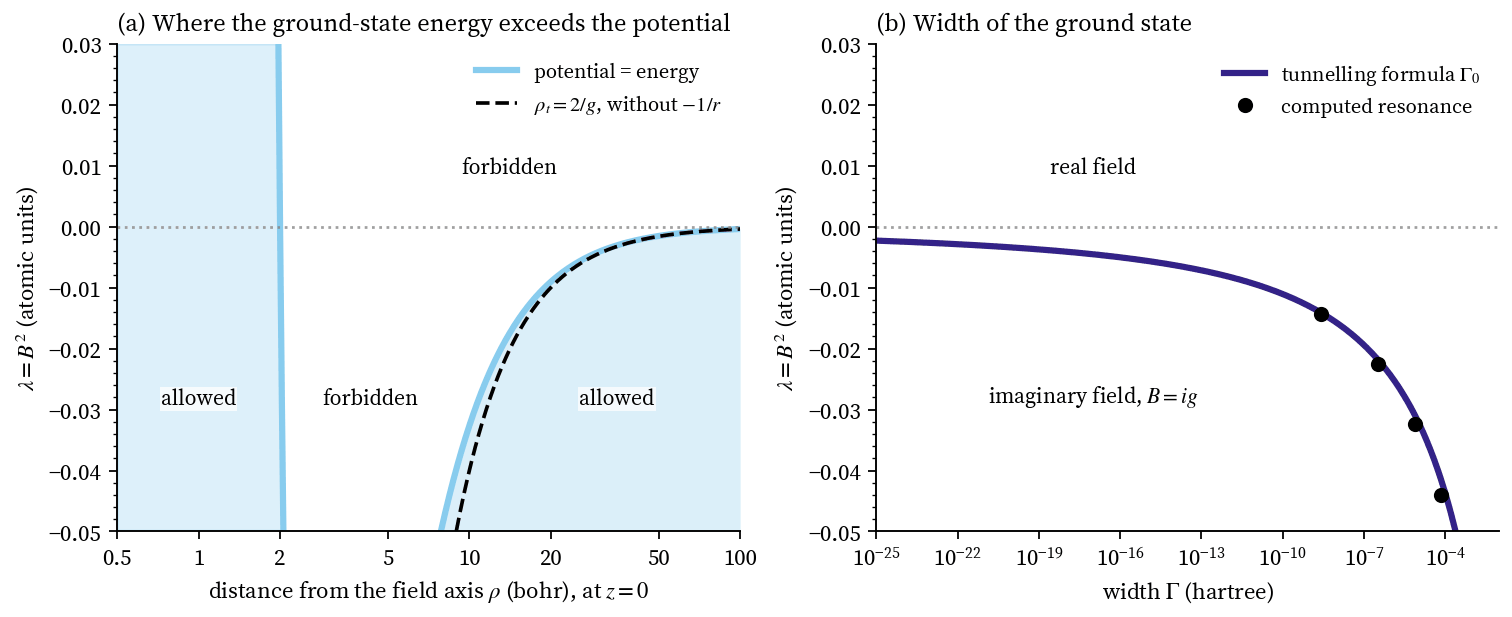

A state stays bound if its electron has nowhere else to go. For hydrogen with a fixed nucleus and no spin, a magnetic field $B$ adds $\lambda\rho^2/8$ to the potential, with $\lambda=B^2$. Above the dotted line in (a) this term rises outward, so the ground state has one allowed region, around the nucleus, and no width.

Below the line the field is imaginary, $B=ig$: a mathematical continuation, not a laboratory field. The added term is now negative: the potential rises to a barrier, then falls, and a second allowed region opens beyond. The electron can tunnel there, which gives the level a width $\Gamma$.

Without the Coulomb term, the wave decays at the rate $\sqrt{1-(\rho/\rho_t)^2}$ per bohr up to the dashed edge $\rho_t$. Integrated and doubled for probability, this gives $e^{-\pi\rho_t/2}$. Between $\lambda=-0.04$ and $-0.01$ the dashed edge moves out by 10 bohr, costing 6.8 decades. The dark curve in (b) drops slightly less between those heights, because its prefactor $g^{-3/2}$ returns about half a decade.

Towards $\lambda=0$ the second region recedes without limit but never closes. The width therefore fades faster than any power of $\lambda$, yet stays nonzero. A power series with real coefficients can't produce it, so the energy's expansion in $B^2$ can't converge to the energy on both sides of the dotted line.